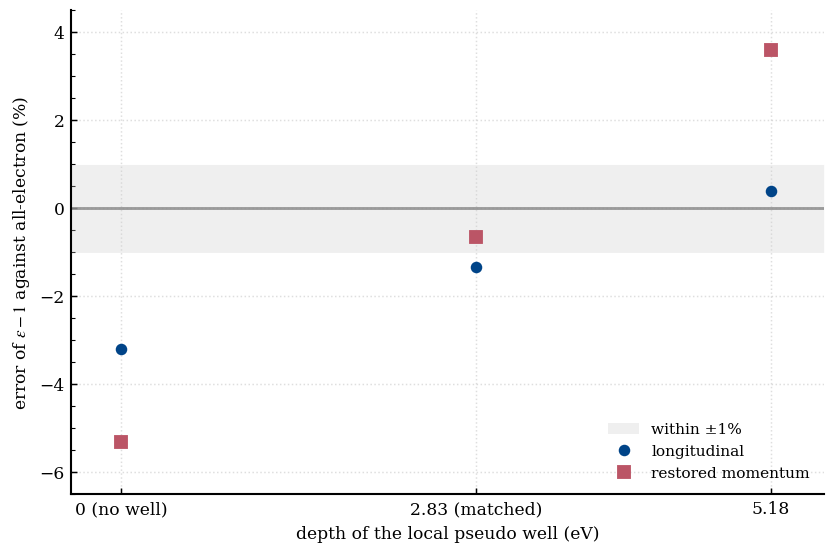

**Purpose.** Choose one well depth $d$ for which two formulas for the static dielectric constant $\varepsilon$ can both be trusted to 1%.

The system is a model crystal of non-interacting chains, treated with the projector augmented-wave method and independent electrons. Near each site, waves of even parity are corrected by projectors. Odd waves have no such correction, and the local pseudo well alone must represent them. The longitudinal formula follows how the waves change with wavevector. The other uses momentum elements of the fully reconstructed waves.

**Claim.** Let $L(d)$ and $R(d)$ be the signed errors of $\varepsilon-1$ for the longitudinal and restored-momentum formulas. Suppose both rise continuously with $d$. If at some depth $d^*$

$$L(d^*)=-m,\qquad R(d^*)=+m,\qquad m>0,$$

then $d^*$ gives the smallest possible worst error, and that error is $m$.

**Proof.** Make the well deeper than $d^*$: $R$ rises above $+m$. Make it shallower: $L$ falls below $-m$. Either way, one of the two errors exceeds $m$ in size. ∎

So the depth to look for is the one where $L+R=0$.

**Test.** Both colours climb from left to right, as the proof requires. No calculated depth has both markers inside the grey band, so the answer must lie between columns.

Add the two heights in each column, with their signs. The sum is about $-2$ at the matched depth and about $+4$ at the deepest well. On straight lines between these columns, it vanishes one third of the way across:

$$d^*\approx 2.83+\tfrac13(5.18-2.83)\approx 3.6\ \text{eV}.$$

Now move each marker of the middle column up by a third of its rise to the right-hand column. Blue and red both land inside the band, on opposite sides of zero, with $m\approx0.75\%$.

**What agreement is worth.** The same construction finds the depth where the formulas agree with each other. Red lies about 2.1 points below blue in the left column and about 0.7 above it in the middle one. They therefore meet three quarters of the way across, near 2.1 eV. Follow blue to that depth: the shared error is about $-1.8\%$, outside the band. Two formulas can agree exactly and still be wrong together; here the better setting is one where they disagree by 1.5 points.

**Choice.** Take 3.6 eV, and run one calculation there to confirm the interpolation. This setting is tuned to $\varepsilon$ in this model. If the purpose is instead to reproduce the odd wave at the sphere boundary at the chosen reference energy of 10 eV, keep the matched well.